# A correlation energy beyond the edge of the plot

A closed-shell model has one occupied and one virtual spatial orbital. Their energy gap is $D$, and $K$ is the Coulomb self-repulsion of the product of the two orbitals. In the direct random-phase approximation (RPA), which omits exchange and so retains some self-interaction, the correlation energy is

$$|E_c|=\tfrac12\left[D+2K-\sqrt{D(D+4K)}\right].$$

**Problem.** Use the data sheet to find $|E_c|$ for $D=1.80$ hartree and $K=0.72$ hartree. Then double $K$ at fixed $D$. By what factor does $|E_c|$ grow?

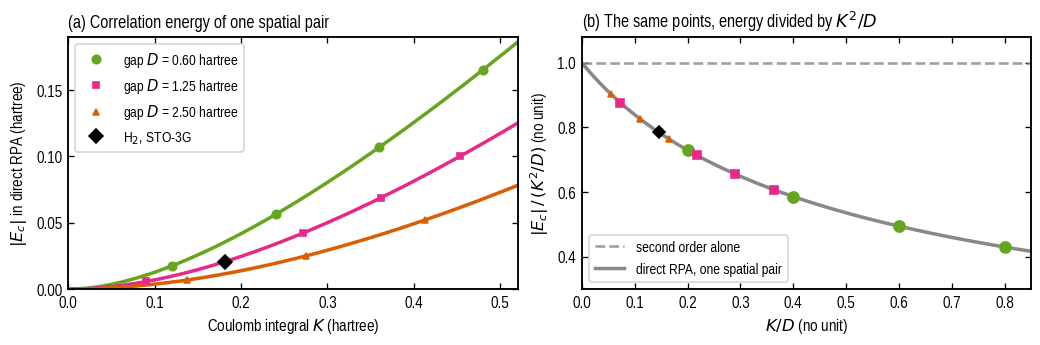

The coloured points are model pairs. The black diamond is H₂ in the minimal STO-3G basis, not a converged molecular value.

## Finding a smaller copy

Multiply both $D$ and $K$ by $\lambda$: every term in the formula grows by $\lambda$, and so does $|E_c|$. Pairs with equal $K/D$ are therefore scaled copies of each other, which is why the three curves in (a) become one in (b).

Here $K/D=0.40$. The second green circle from the left in (a) has the same ratio, with $D$ and $K$ both three times smaller. Read its height and triple it:

$$|E_c|\approx0.17\ \text{hartree}.$$

Panel (b) offers a second route. The curve's height at $K/D=0.40$, multiplied by $K^2/D=0.72^2/1.80=0.288$ hartree, gives the same energy.

## Doubling the coupling

Now $K/D=0.80$, so the copy is the last green circle. Tripling its height in (a) gives about $0.50$ hartree, a growth factor of

$$0.50/0.17\approx2.9.$$

Second order alone, $K^2/D$, would give 4. The missing growth is the descent between the same two circles in (b). The slope in (a) measures how far coupling has reduced the charge fluctuations of the up- and down-spin pairs oscillating together. It keeps rising with $K$, but ever more slowly: the stiffer this joint oscillation already is, the less a further increase in $K$ reduces its fluctuations.